# Gap and sphere radius from the equilibrium populations of Ehrenfest and spin-mapping dynamics

## Problem

**Model.** One exciton in a model monolayer semiconductor of the WSe$_2$ kind occupies two levels, a bright one and a dark one. The bright level is taken to lie higher by $\Delta>0$, and the exciton does not decay. Classical harmonic lattice modes with masses $M_j$, frequencies $\omega_j$ and coupling constants $c_j$ mix the two levels:

$$
\hat H=H_b+\frac{\Delta}{2}\,\sigma_z+\sigma_x\sum_j c_jq_j ,\qquad
H_b=\sum_j\left(\frac{p_j^2}{2M_j}+\frac12M_j\omega_j^2q_j^2\right).
$$

The $\sigma$ are Pauli matrices, and $\sigma_z=+1$ denotes the bright level. The strength of the coupling is measured by the energy $\lambda=\sum_j c_j^2/(2M_j\omega_j^2)$.

A trajectory method replaces $\boldsymbol\sigma$ by $2r\,\mathbf n$, where $\mathbf n$ is a unit vector and $r$ is the radius of the Bloch sphere. The energy becomes

$$
H=H_b+r\,\mathbf B\cdot\mathbf n ,\qquad \mathbf B=\Big(2\sum_jc_jq_j,\;0,\;\Delta\Big). \tag{1}
$$

The modes obey Hamilton's equations for $H$, and the vector precesses according to $\hbar\dot{\mathbf n}=\mathbf B\times\mathbf n$. The projector $(1+\sigma_z)/2$ on the bright level becomes $\tfrac12+rn_z$, and its average over trajectories is the bright population $P$. In Ehrenfest dynamics $\mathbf n$ is the expectation value of $\boldsymbol\sigma$ in a normalised state, so that $r=1/2$. Spin mapping here means the choice $r=\sqrt3/2$, for which $r^2$ equals the squared spin, $3/4$ in units of $\hbar^2$, of a spin one-half.

**Premises.**

1. The dynamics is ergodic, and long-time averages are those of the canonical distribution of $H$ at the bath temperature $T$.
2. The coupling is weak: the limit $\lambda\to0$ is taken after equilibrium has been reached. Part (f) relaxes this premise.
3. Neither $\Delta$ nor $r$ depends on temperature.
4. The errors of different entries are independent, the temperatures carry no error, and errors are propagated to first order.

**Data.** The values below were made for this exercise and are rounded as the output of a trajectory calculation would be. Whatever is inferred from them belongs to the model and is no property of WSe$_2$. Series A was run with one undisclosed radius. The last entry is an Ehrenfest run with the same undisclosed gap. Each entry is a mean over $N=$ 40000 independent trajectories, each read once at equilibrium.

| Entry $i$ | Run | $T_i$ (K) | Bright population $P_i$ | Standard error $s_i$ |
|---|---|---|---|---|
| 1 | series A | 300 | 0.154 | 0.002 |
| 2 | series A | 100 | −0.151 | 0.001 |
| 3 | series A | 200 | 0.033 | 0.002 |
| 4 | Ehrenfest | 100 | 0.205 | 0.001 |

**Tasks.**

(a) Derive the equilibrium population and its sampling error for a general radius.

(b) Compare Ehrenfest dynamics and spin mapping with the quantum population at small and at large gap.

(c) Show that entries 1 and 2 determine $r$ and $\Delta$ uniquely, and find both.

(d) Carry the errors of the data through to $r$ and $\Delta$.

(e) Test the result against entries 3 and 4. Find the temperature at which the population of series A changes sign, and the quantum populations of the model.

(f) Find the bias that a small nonzero $\lambda$ causes in the inferred parameters.

## Solution

### (a) Equilibrium on the sphere

Write $n_x=\sqrt{1-n_z^2}\,\cos\varphi$ and $n_y=\sqrt{1-n_z^2}\,\sin\varphi$, and put $J=\hbar rn_z$. With the energy (1), the equations $\dot\varphi=\partial H/\partial J$ and $\dot J=-\partial H/\partial\varphi$ reproduce $\hbar\dot{\mathbf n}=\mathbf B\times\mathbf n$. Hence $\varphi$ and $J$ are a canonical pair. By Liouville's theorem the invariant measure is $d\varphi\,dJ\propto d\varphi\,dn_z$, the element of area on the sphere.

By premise 1 the weight with respect to this measure is $e^{-H/k_BT}$. For each mode, complete the square:

$$
\frac12M_j\omega_j^2q_j^2+2rn_xc_jq_j=\frac12M_j\omega_j^2\left(q_j+\frac{2rn_xc_j}{M_j\omega_j^2}\right)^2-4r^2n_x^2\,\frac{c_j^2}{2M_j\omega_j^2}.
$$

The Gaussian integrals over the shifted coordinates and over the momenta do not depend on $\mathbf n$. The distribution on the sphere is therefore

$$
w(\mathbf n)\propto\exp\left(-\frac{r\Delta\,n_z-4r^2\lambda\,n_x^2}{k_BT}\right). \tag{2}
$$

Now let $\lambda\to0$ and define

$$
x=\frac{\Delta}{k_BT},\qquad y=rx,\qquad u=-n_z .
$$

The variable $u$ has the weight $e^{yu}$ on $[-1,1]$, with normalisation $Z=2\sinh y/y$. The first two derivatives of $\ln Z$ give its mean and variance:

$$
\langle u\rangle=L(y)=\coth y-\frac1y,\qquad
\operatorname{Var}u=L'(y)=\frac1{y^2}-\frac1{\sinh^2y}. \tag{3}
$$

Here $L$ is the Langevin function. Its derivative is a variance and is positive, so $L$ rises strictly from 0 at $y\to0$ to 1 at $y\to\infty$. The bright population is

$$
\boxed{P=\frac12-r\,L\!\left(\frac{r\Delta}{k_BT}\right)} \tag{4}
$$

A single trajectory contributes $\tfrac12-ru$, whose variance is $r^2L'(y)$. The mean of $N$ independent trajectories thus has the standard error

$$
s=r\sqrt{L'(y)/N}. \tag{5}
$$

### (b) The two radii and the quantum population

For $\lambda\to0$ the Boltzmann distribution over two quantum levels gives

$$
P_Q=\frac1{e^x+1}=\frac12-\frac x4+\frac{x^3}{48}+O(x^5).
$$

With $L(y)=y/3-y^3/45+O(y^5)$, equation (4) becomes at small gap

$$
P=\frac12-\frac{r^2x}{3}+\frac{r^4x^3}{45}+O(x^5). \tag{6}
$$

For large gap, insert $\coth y=1+2/(e^{2y}-1)$ into (4), which gives for any $x>0$

$$
P=\frac12-r+\frac1x-\frac{2r}{e^{2rx}-1}. \tag{7}
$$

**Ehrenfest dynamics.** At $r=1/2$ equation (7) reads

$$
P_E=\frac{k_BT}{\Delta}-\frac1{e^{\Delta/k_BT}-1}.
$$

By (6) its initial slope in $x$ is $-1/12$, one third of the quantum slope. At large gap it falls as $1/x$, whereas $P_Q$ falls as $e^{-x}$. The difference is

$$
P_E-P_Q=\frac1x-\frac1{\sinh x}>0 ,
$$

so Ehrenfest dynamics overpopulates the bright level at every finite temperature.

**Spin mapping.** The linear term of (6) equals $-x/4$ when $r^2=3/4$. With this radius the population is right to first order in $x$. Neither series has a quadratic term, and the leading difference is

$$
P-P_Q=\left(\frac1{80}-\frac1{48}\right)x^3+O(x^5)=-\frac{x^3}{120}+O(x^5).
$$

At large gap, (7) tends to $\tfrac12-r$, which for spin mapping is −0.366. Since $P$ decreases strictly with $x$, it crosses zero once for any $r>1/2$, at the value $y_0$ that solves

$$
L(y_0)=\frac1{2r}. \tag{8}
$$

For $r=\sqrt3/2$ the population is negative when $\Delta/k_BT$ exceeds 2.593.

The quantum slope at small gap requires $r=\sqrt3/2$, and the quantum limit at large gap requires $r=1/2$. No fixed radius meets both conditions.

### (c) Inversion

Define $m_i=\tfrac12-P_i$ and $y_i=r\Delta/k_BT_i$, so that (4) reads $m_i=rL(y_i)$. The data give $m_1=$ 0.346 and $m_2=$ 0.651. Because $L<1$, the radius exceeds $m_2$, which is itself larger than $1/2$. Series A is therefore not an Ehrenfest calculation.

The prefactor $r$ cancels in the ratio of the two entries. With $\kappa=T_1/T_2>1$ one has $y_2=\kappa y_1$, and

$$
\frac{m_2}{m_1}=Q(y_1),\qquad Q(y)=\frac{L(\kappa y)}{L(y)}. \tag{9}
$$

**Uniqueness.** Introduce the logarithmic slope of the Langevin function,

$$
g(y)=\frac{yL'(y)}{L(y)}=\frac{\sinh^2y-y^2}{y\sinh y\cosh y-\sinh^2y}. \tag{10}
$$

The power series of $\sinh^2y$ is $\sum_{\ell\ge1}t_\ell$, with positive terms $t_\ell=2^{2\ell-1}y^{2\ell}/(2\ell)!$ and $t_1=y^2$. Also $y\sinh y\cosh y$ is $y/2$ times the derivative of $\sinh^2y$, so it equals $\sum_{\ell\ge1}\ell\,t_\ell$. It follows that

$$
\frac1g=\frac{\sum_{\ell\ge2}(\ell-1)\,t_\ell}{\sum_{\ell\ge2}t_\ell}.
$$

This is the mean of $\ell-1$ with the weights $t_\ell$. Since $dt_\ell/d\ln y=2\ell\,t_\ell$, the derivative of this mean with respect to $\ln y$ is twice the variance of $\ell$, which is positive. Hence $g$ decreases strictly. It starts from 1, as $g=1-2y^2/15+O(y^4)$, and tends to 0 at large $y$, where $yL'\to0$ and $L\to1$.

Consequently

$$
\frac{d\ln Q}{d\ln y}=g(\kappa y)-g(y)<0 ,
$$

and $Q$ falls strictly from $\kappa$ at $y\to0$ to 1 at $y\to\infty$. For positive $m_1$, equation (9) has one solution if $1<m_2/m_1<\kappa$, and none otherwise. From that solution,

$$
r=\frac{m_1}{L(y_1)},\qquad \Delta=\frac{y_1k_BT_1}{r}. \tag{11}
$$

**Values.** The measured ratio is $m_2/m_1=$ 1.882, which lies between 1 and $\kappa=$ 3. Solving (9) numerically gives the following values, with $g_i=g(y_i)$.

| Entry | $y_i$ | $L(y_i)$ | $g_i$ |
|---|---|---|---|
| 1 | 1.331 | 0.3987 | 0.807 |
| 2 | 3.992 | 0.7502 | 0.327 |

Equation (11) then yields $r=$ 0.868 and $\Delta=$ 39.6 meV.

### (d) Propagation of the errors

An error $\delta P_i$ changes $m_i$ by the relative amount $\varepsilon_i=-\delta P_i/m_i$. Take the logarithm of $m_i=rL(y_i)$ and use $\delta\ln y_i=\delta\ln r+\delta\ln\Delta$. The result is

$$
\varepsilon_i=(1+g_i)\,\delta\ln r+g_i\,\delta\ln\Delta . \tag{12}
$$

For $i=1,2$ this is a linear system with determinant $g_2-g_1$, which is nonzero because $g$ is strictly monotonic. Its solution is

$$
\delta\ln r=\frac{g_1\varepsilon_2-g_2\varepsilon_1}{g_1-g_2},\qquad
\delta\ln\Delta=\frac{(1+g_2)\,\varepsilon_1-(1+g_1)\,\varepsilon_2}{g_1-g_2}. \tag{13}
$$

The $\varepsilon_i$ are independent, with standard deviations $e_i=s_i/m_i$. The standard errors $s_r$ and $s_\Delta$ of the parameters are therefore given by

$$
\frac{s_r}{r}=\frac{\sqrt{g_2^2e_1^2+g_1^2e_2^2}}{g_1-g_2},\qquad
\frac{s_\Delta}{\Delta}=\frac{\sqrt{(1+g_2)^2e_1^2+(1+g_1)^2e_2^2}}{g_1-g_2}, \tag{14}
$$

and the covariance is

$$
\operatorname{Cov}(\ln r,\ln\Delta)=-\frac{g_2(1+g_2)\,e_1^2+g_1(1+g_1)\,e_2^2}{(g_1-g_2)^2}. \tag{15}
$$

The data have $e_1=$ 0.58 % and $e_2=$ 0.15 %, and $g_1-g_2=$ 0.480. The relative errors are then 0.47 % for the radius and 1.7 % for the gap. The result of the inversion is

**$r=$ 0.868 ± 0.004 and $\Delta=$ (39.6 ± 0.7) meV.**

The radius lies within one standard error of $\sqrt3/2=$ 0.866, so series A is consistent with spin mapping. Entry 1 supplies 88 % of the variance of $\Delta$.

The covariance (15) is negative because, by (12), a larger radius and a larger gap both raise $m_i$, so that one can compensate for the other. Dividing it by the two relative errors gives the correlation coefficient -0.97.

**Choice of temperatures.** Both errors (14) have the denominator $g_1-g_2$. When both $y_i$ are small, the $g_i$ in the numerators tend to 1, while

$$
g_1-g_2=\frac{2}{15}(\kappa^2-1)\,y_1^2+O(y_1^4).
$$

At fixed $\kappa$ and fixed $e_i$, the errors (14) thus grow as $T_1^2$ at high temperature. This agrees with (6), whose linear term contains the two parameters in the single combination $r^2\Delta$. For the present data, pairing entry 1 with entry 3 instead of entry 2 reduces the denominator to $g_1-g_3=$ 0.16. Evaluated at the fitted parameters, the relative error of the gap would then be 7.7 %.

### (e) Tests and consequences

**Entry 3.** This entry was not used in the fit. The fitted parameters give $y_3=$ 1.996 and $g_3=$ 0.648, and (4) predicts the population 0.0343. To find the error of the prediction, insert (13) into (12) written for entry 3:

$$
\delta\ln m_3=\frac{(g_3-g_2)\,\varepsilon_1+(g_1-g_3)\,\varepsilon_2}{g_1-g_2}. \tag{16}
$$

This form contains the correlation of $r$ and $\Delta$, since it is written in the independent errors of the data. Adding its two terms in quadrature and multiplying by the predicted $m_3$ gives a standard error of 0.0018. The tabulated value, 0.033 ± 0.002, differs from the prediction by 0.49 times the combined standard error, so entry 3 is consistent with the fit.

**Entry 4.** Here the radius is known, and a single population determines the gap through

$$
L(y_4)=2m_4,\qquad \Delta=2y_4k_BT_4 .
$$

The solution is unique because $L$ is monotonic, and it is $y_4=$ 2.330, with $g_4=$ 0.575. Setting $\delta\ln r=0$ in (12) gives the relative error $e_4/g_4$. The Ehrenfest run therefore yields $\Delta=$ (40.17 ± 0.24) meV.

This differs from the gap of series A by 0.73 times the combined standard error. The two determinations are independent and can be averaged with weights equal to their inverse variances. The inverse variance of the mean is the sum of those weights, which gives

**$\bar\Delta=$ (40.1 ± 0.2) meV.**

**The stated errors.** With the inferred parameters, (5) gives 0.0021, 0.0011, 0.0018 and 0.0010 for entries 1 to 4. These round to the tabulated $s_i$, so sampling of the sphere by $N$ trajectories accounts for the stated errors.

**Change of sign.** For the fitted radius, (8) has the solution $y_0=$ 2.238, with $g_0=g(y_0)=$ 0.595. The population of series A vanishes at $T_0=r\Delta/(k_By_0)$, with $r$ and $\Delta$ both taken from part (c). At this temperature $m$ is fixed at $1/2$, so the variations obey

$$
0=(1+g_0)\,\delta\ln r+g_0\,\delta\ln\Delta-g_0\,\delta\ln T_0 .
$$

Inserting (13) gives

$$
\delta\ln T_0=\frac{(g_0-g_2)\,\varepsilon_1+(g_1-g_0)\,\varepsilon_2}{g_0\,(g_1-g_2)} .
$$

The result is $T_0=$ (178 ± 1) K. Entry 2 lies below this temperature and entries 1 and 3 lie above it, in agreement with their signs. The negative value of entry 2 is thus the equilibrium value (4) of the method, and it remains as $N\to\infty$.

**Quantum populations.** The gap $\bar\Delta$ fixes $P_Q$, and its error follows from $\delta P_Q=-P_Q(1-P_Q)\,x\,\delta\ln\Delta$.

| $T$ (K) | Quantum population $P_Q$ | Trajectory data |
|---|---|---|
| 300 | 0.175 ± 0.001 | 0.154 (series A) |
| 100 | 0.0094 ± 0.0002 | −0.151 (series A), 0.205 (Ehrenfest) |

Series A lies below the quantum value at both temperatures. The Ehrenfest population is 22 times the quantum value.

Reading a trajectory population as if it were a Boltzmann population would give the apparent gap $k_BT\ln[(1-P)/P]$. This is 44.0 meV for entry 1 and 11.7 meV for entry 4, and it is undefined for entry 2. Inversion through (4) reconciles all four entries with one gap.

The test of the inversion against entries 3 and 4 is shown in the figure, where (4) for $r=$ 0.868 and for $r=1/2$ is plotted against temperature together with $P_Q$, all at the gap $\Delta=$ 39.6 meV from part (c). Only entries 1 and 2 were fitted, yet the other two also lie close to their curves. On cooling, the Ehrenfest population stays above the quantum one and vanishes only linearly in $T$, while the curve of series A stays below it, crosses zero at $T_0=$ 178 K and tends to $\tfrac12-r$.

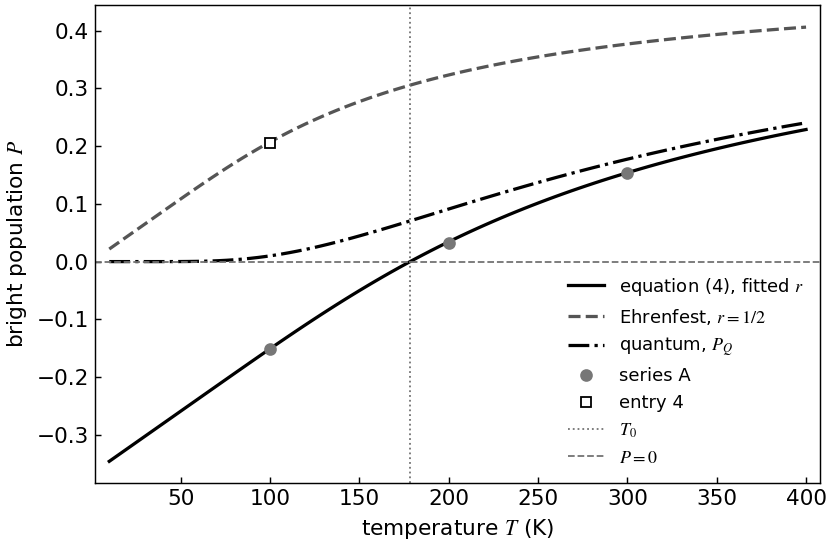

### (f) Bias from a nonzero coupling

Keep the term in $\lambda$ in (2), and put $a=4r^2\lambda/k_BT$. To first order the weight is multiplied by $1+an_x^2$, so the mean of $u$ changes by $a\operatorname{Cov}(u,n_x^2)$, with the covariance taken at $\lambda=0$. Averaging over $\varphi$ turns $n_x^2$ into $(1-u^2)/2$, and therefore

$$
\delta\langle u\rangle=-\frac a2\operatorname{Cov}(u,u^2).
$$

For the weight $e^{yu}$, the covariance of $u$ with a function of $u$ is the derivative of that function's mean with respect to $y$. From (3), $\langle u^2\rangle=L'+L^2=1-2L/y$, so that

$$
\operatorname{Cov}(u,u^2)=\frac{d\langle u^2\rangle}{dy}=\frac{2L\,(1-g)}{y^2}.
$$

Dividing $\delta\langle u\rangle$ by $L$ gives the relative change of $m_i$:

$$
\varepsilon_i=-\frac{4\lambda\,k_BT_i}{\Delta^2}\,(1-g_i). \tag{17}
$$

Since $g_i<1$, the coupling lowers $m_i$ and raises the bright population at first order. These shifts are systematic, so they enter (13) with their signs and are not added in quadrature.

For an assumed coupling energy $\lambda=$ 0.1 meV, equation (17) gives $\varepsilon_1=$ −0.13 % and $\varepsilon_2=$ −0.15 %. By (13), a fit that uses (4) then returns a radius shifted by -0.0014 and a gap shifted by 0.08 meV from their true values. The gap from the Ehrenfest run is shifted by $\Delta\,\varepsilon_4/g_4=$ -0.06 meV.

Each of the three shifts is smaller than the corresponding standard error. They are proportional to $\lambda$ at this order, and the shift of the radius is the first to reach its standard error, at $\lambda=$ 0.29 meV.